Dear Ines,

A machine-predicted mask can differ from the intended one and still print almost the same image. The squared mask error limits the difference at every wafer point:

|√I₁ − √I₂| ≤ κ ‖m₁ − m₂‖, κ = √π NA/λ. (1)

A mask cell with two regions and one transmitted diffraction order shows where each part of this statement comes from. I solve that cell first, put in your 10 nm² of wrong area, and then prove (1) for general masks.

CONVENTIONS

The model is scalar and the mask is thin. For your EUV mask, m(x) is the complex reflection amplitude, which plays the part of a transmission; m = 1 is clear and m = 0 is dark. All lengths and areas are in wafer coordinates, with the mask reduced to wafer scale. NA is the wafer-side numerical aperture and λ the vacuum wavelength, with vacuum above the wafer.

The pupil is clear: it passes spatial frequencies ν with |ν| ≤ NA/λ with factor 1 and blocks the rest. The source has unit total power. A plane wave inside the pupil therefore keeps its amplitude, and intensities are in units of the clear-field intensity for a source inside the pupil. The squared norm ‖m₁ − m₂‖² is the integral of |m₁ − m₂|² over the mask, so the norm has the dimension of length.

The given conditions are λ = 13.5 nm, NA = 0.33 and a wrong area A = 10 nm². "Wrong" means that clear and dark are exchanged there, so |m₁ − m₂| = 1 on A and zero elsewhere. These values give

κ = 0.0433 nm⁻¹.

THE SMALLEST MODEL

Repeat a square cell of side p = 1/κ, with area C = p² = λ²/(π NA²). Here p = 23.1 nm and C = 533 nm². The cell has two regions: a patch of area A with amplitude a, and the remaining area C − A with amplitude b.

Illuminate it first along the axis. The diffraction orders lie on a square grid of spacing 1/p = √π NA/λ. This spacing exceeds the pupil radius NA/λ, so the zero order alone passes. The wafer field is the cell average of the mask:

E = βa + (1 − β)b, β = A/C, I = |E|². (2)

The same intensity follows for a range of extended sources. A source point at frequency s shifts every order by s. A nonzero order then has distance at least √π NA/λ − |s| from the pupil centre, so it is blocked if |s| < (√π − 1)NA/λ. The zero order still passes, with a phase that drops out of |E|². Any unit-power source inside the relative radius √π − 1 = 0.772 thus gives I = |E|² from (2).

In matrix form, collect the region amplitudes as v = (√A a, √(C − A) b), whose squared length is the squared mask norm in one cell. Then I = κ² v†Gv, where G has the rows

(β, √(β(1 − β)))
(√(β(1 − β)), 1 − β).

Its trace is 1 and its determinant is 0, so its eigenvalues are 1 and 0. The eigenvalue 1 belongs to the uniform mask, which the lens passes. The eigenvalue 0 belongs to the contrast between the regions with zero cell average, which the lens blocks.

THE BOUND IN THE MODEL

Let Δa and Δb be the amplitude errors in the two regions, and ΔE = βΔa + (1 − β)Δb the field error. The squared norm over one cell is A|Δa|² + (C − A)|Δb|². Multiply it by κ² = 1/C and separate the average from the contrast:

κ²‖Δm‖² = β|Δa|² + (1 − β)|Δb|²
= |ΔE|² + β(1 − β)|Δa − Δb|². (3)

The last term is not negative, hence |ΔE| ≤ κ‖Δm‖. The reverse triangle inequality gives

|√I₁ − √I₂| = ||E₁| − |E₂|| ≤ |E₁ − E₂| = |ΔE|. (4)

Together they give (1), with the norm taken over one cell. They also identify the two losses between mask error and image error. Equation (3) loses the blocked contrast. Equation (4) loses any part of the field error that changes phase without changing modulus. Equality in (1) requires a uniform error, Δa = Δb, and fields E₁ and E₂ that have the same phase or of which one vanishes.

YOUR WRONG AREA, AND TWO OTHER ERRORS

Define B = κ√A. This is the right-hand side of (1) for your wrong area, and β = B². The numbers are

B = 0.1370, B² = 0.01877.

Let the intended mask be clear everywhere, so E₁ = 1 and I₁ = 1. Compare three predictions.

1. Dark patch. The prediction has a = 0 and b = 1. Then E₂ = 1 − B², and

√I₁ − √I₂ = B² = 0.01877.

The intensity falls to (1 − B²)² = 0.9628. The bound allows B, which is larger by the factor 1/B = 7.30. By (3), the blocked contrast accounts for the whole gap: B² = B⁴ + B²(1 − B²).

2. Uniform grey error. The prediction has a = b = 1 − B. Its squared norm is B²C = A, the same as for the dark patch. Now

√I₁ − √I₂ = B = 0.1370,

and the bound is attained. The intensity falls to (1 − B)² = 0.7448.

3. Uniform phase error. The prediction has a = b = exp(iφ). The right-hand side of (1) and the field error both equal 2|sin(φ/2)|, while the intensity does not change at all. This is the loss in (4).

The first two cases have equal squared error but different image errors. The squared norm therefore limits the damage without determining it.

THE GENERAL STATEMENT

Now take two square-integrable masks on the whole plane, with no periodicity. For a source point s the field is

E_s(x) = ∫ h(x − x′) m(x′) exp(2πi s·x′) d²x′,

where h is the inverse Fourier transform of the pupil:

h(r) = (NA/λ) J₁(2πNA r/λ)/r, h(0) = π(NA/λ)² = κ².

By Parseval's theorem, the integral of |h|² equals the pupil area, κ². The explicit form agrees: the part inside radius r is κ²[1 − J₀(z)² − J₁(z)²] with z = 2πNA r/λ, and this tends to κ² as r grows.

The source phase has modulus 1, so the Cauchy–Schwarz inequality gives, for every s and x,

|E₁,s(x) − E₂,s(x)| ≤ κ‖m₁ − m₂‖. (5)

The intensity is I(x) = ∫ S(s)|E_s(x)|² d²s, with S ≥ 0 and ∫ S d²s = 1. Thus √I is the norm of E_s as a function of s with weight S. The reverse triangle inequality for this norm gives

|√I₁ − √I₂| ≤ [∫ S |E₁,s − E₂,s|² d²s]^(1/2) ≤ κ‖m₁ − m₂‖,

which is (1). A pupil phase from defocus or aberrations leaves the integral of |h|² unchanged, so the same bound covers it.

The model uses the same two steps. In a periodic cell with K transmitted orders, the kernel is a sum of K plane waves divided by C, and its squared norm over the cell is K/C. The constant in the cell is then √(K/C). My choice K = 1 and C = 1/κ² makes it equal to κ. For another period, K and C have to be counted anew.

DOES THE PLANE ATTAIN THE BOUND TOO?

Yes. Use an on-axis source point, set m₂ = 0, and choose

m₁(x′) = (√A/κ) h(x₀ − x′).

The norm is √A. The field at x₀ is (√A/κ)κ² = B, so √I₁ − √I₂ = B there. The largest |m₁| is also B, which is below 1, so the mask needs no gain. This smooth, signed error plays the part of the uniform grey error in the cell. No smaller constant than κ can therefore replace it in (1) for all masks and sources.

A sharp error of area A obeys a second bound. The kernel satisfies |h| ≤ κ², since it is an integral of unit phases over the pupil. If |m₁ − m₂| ≤ 1 on A and the masks agree elsewhere, then |E₁,s − E₂,s| ≤ κ²A = B² for every source point, and

|√I₁ − √I₂| ≤ min(B, B²). (6)

The dark patch in the cell attains B² exactly. For comparison, let the intended mask hold one isolated circular opening of area A, which the prediction omits. With on-axis illumination the difference at its centre is the integral of h over the disc:

√I₁ − √I₂ = 1 − J₀(2B) = B² − B⁴/4 + …

The four results, all for 10 nm², are:

General bound, B: 0.1370
Grey error in the cell: 0.1370
Dark patch in the cell, B²: 0.01877
Missing isolated disc: 0.01868

The cell gives the leading term of the isolated disc. The correction −B⁴/4 arises because h falls from its central value across the disc, whereas the kernel in the cell is constant.

The step to (6), taking the smaller of B and B², is plotted here against the wrong area A, together with the missing isolated disc, for λ = 13.5 nm and NA = 0.33. The two bounds cross at A = C = 533 nm²: B² is the tighter one for smaller areas, and B for larger ones. The disc follows B² closely at small A and drops visibly below it as A approaches C.

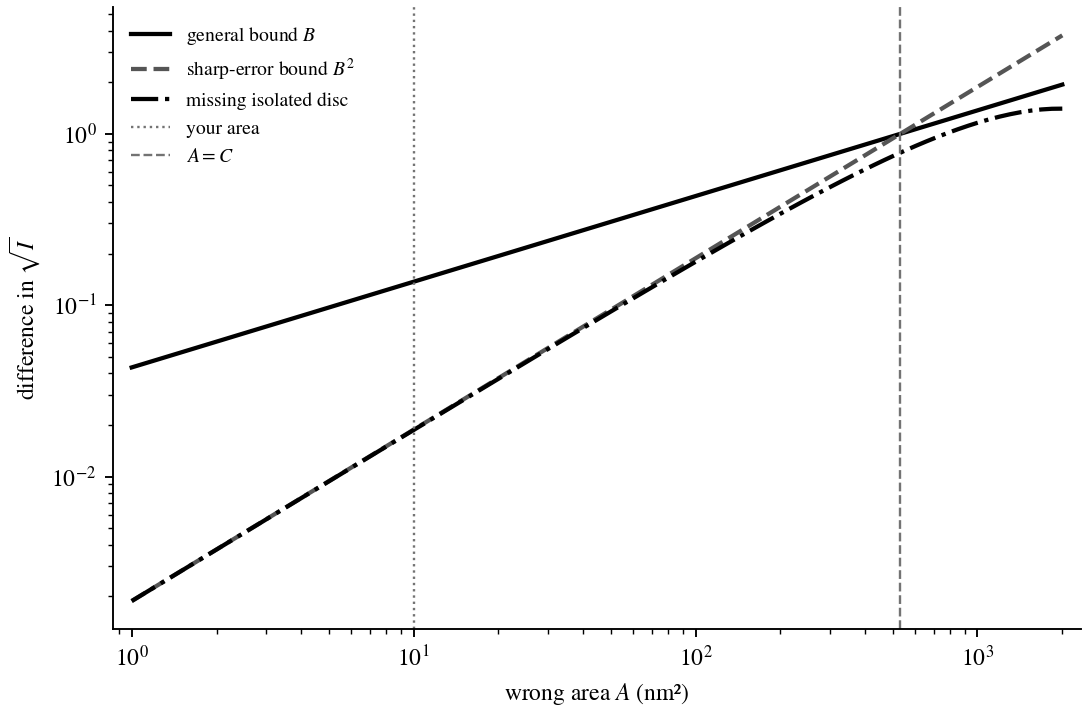

WHAT YOU CAN DO WITH IT

To convert to intensity, factor the difference of squares. If |√I₁ − √I₂| ≤ D, then

|I₁ − I₂| ≤ D(2√I₁ + D).

At a point with given intended intensity I₁ = 0.25, the norm bound D = B allows a change of 0.156. For a sharp error, D = B² limits it to 0.0191.

You can also start from a tolerance τ on √I. The norm bound guarantees it if ‖m₁ − m₂‖² ≤ τ²C. For a sharp error with |m₁ − m₂| ≤ 1, the second bound guarantees it if the wrong area is at most τC. With a given τ = 0.05, the two limits are 1.33 nm² and 26.6 nm².

If both masks are constant on each pixel of a common grid of equal pixels, the squared norm is the pixel area times the sum of |m₁ − m₂|² over the pixels. A squared-error training loss with this weight then controls the image at every wafer point, by (1). Keep the sum over the whole mask: a mean over pixels must first be multiplied by the total mask area.

Please check on which scale your 10 nm² was measured. If it was on the mask itself, at reduction M in both directions, the wafer-scale area is smaller by M². Then B falls by M, and the sharp-error bound B² by M².

Yours,
Tomas